Subject: Limits and scaling of the semi-superjunction at fixed pillar aspect ratio

Dear colleague,

Your drift region has two parts in series: charge-balanced n and p stripes of equal doping N, each of width d and length L, above a uniform n layer of thickness W. I fix AR = L/d and treat the peak lateral field Ex and the vertical field limit Ey as independent design inputs. Mobility μ and permittivity ε are constant. On-state depletion, pillar end effects and current spreading are left out.

**The two parts**

Full depletion gives N = 2εEx/(qd). The n stripes fill half the area, so the pillar part is 2L/(qμN) = Ld/(μεEx). With L = V₁/Ey,

R₁ = V₁²/(AR με Ex Ey²).

The bottom layer, of doping Nb, holds Vb = EyW − qNbW²/(2ε). Eliminating Nb gives

Rb = W³/[2με(EyW − Vb)].

This is least at W = 3Vb/(2Ey), where Rb = 27Vb²/(8μεEy³) and the field at the bottom is still Ey/3.

Both parts are quadratic in voltage with positive coefficients. Minimising their sum at V₁ + Vb = BV gives

1/Rsp = με Ey² (AR Ex + 8Ey/27)/BV².

**Dimensional analysis**

From BV, μ, ε and Ey, the one product with the dimension of Rsp is BV²/(μεEy³). Hence RspμεEy³/BV² depends on AR and Ex/Ey alone. The model merges these into one number:

κ = 27 AR Ex/(8Ey), V₁/BV = κ/(1 + κ), Rsp = R₀/(1 + κ), R₀ = 27BV²/(8μεEy³).

So BV, μ and ε enter as pure powers at fixed AR, Ex and Ey, with no crossover.

**Regimes**

These are limits of the formula, with the premises above kept.

- κ ≪ 1 (small AR, small Ex or large Ey): Rsp ≈ R₀(1 − κ). The bottom layer dominates, and Rsp ∝ Ey⁻³ at leading order.
- κ ≫ 1 (large AR, large Ex or small Ey): Rsp ≈ Rp(1 − 1/κ), with Rp = BV²/(AR με Ex Ey²). The pillars dominate, and Rsp ∝ Ey⁻² at leading order.

The first-order forms fall below the full formula by the fractions κ² and 1/κ², respectively. In between, −∂ln Rsp/∂ln Ey = 2 + 1/(1 + κ), while the corresponding exponent for AR or Ex is κ/(1 + κ).

The crossover is κ = 1, where R₀ = Rp, Rsp is half of either and the voltage splits equally. Varying one parameter at a time places it at AR = 8Ey/(27Ex), Ex = 8Ey/(27AR) or Ey = 27 AR Ex/8.

The resistance bends gradually from the bottom-layer limit R₀ to the pillar limit Rp as κ grows, and it lies below both throughout, most clearly near κ = 1, where they cross. Plotted are Rsp and the two limits, each divided by R₀, against κ. In this scaled form the curves hold for any fixed BV, μ and ε, whichever of AR, Ex and Ey changes κ.

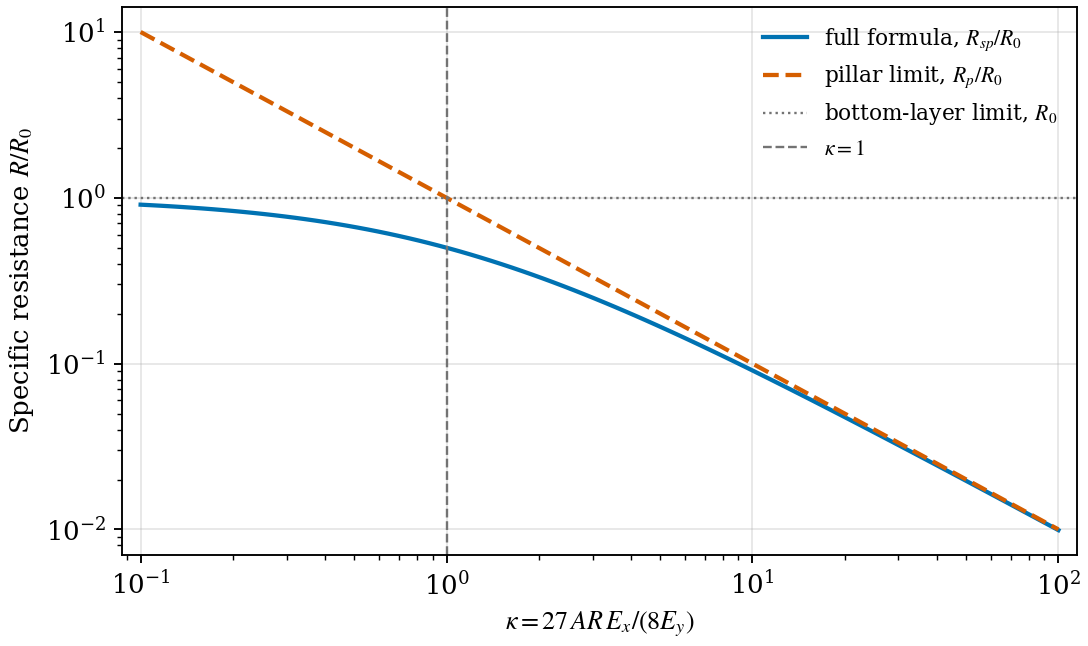

**Your 600 V silicon case, AR = 3**

I take εr = 11.7 (compiled value, Ioffe Institute, 300 K) and assume Ex = 15 V/µm, Ey = 18 V/µm and μ = 1200 cm²/(V s). The results belong to this model:

- κ = 8.44, on the pillar side.
- Crossovers: AR = 0.356, Ex = 1.78 V/µm, Ey = 152 V/µm.
- Pillars: V₁ = 536 V, L = 29.8 µm, d = 9.93 µm, N = 1.95 × 10¹⁵ cm⁻³.
- Bottom layer: Vb = 63.6 V, W = 5.30 µm, Nb = 1.46 × 10¹⁵ cm⁻³.
- Rsp = 17.8 mΩ cm², against Rp = 19.9 and R₀ = 168 mΩ cm².

At the same AR, the bottom layer therefore lowers the resistance by 10.6 % relative to pillars that carry the full voltage.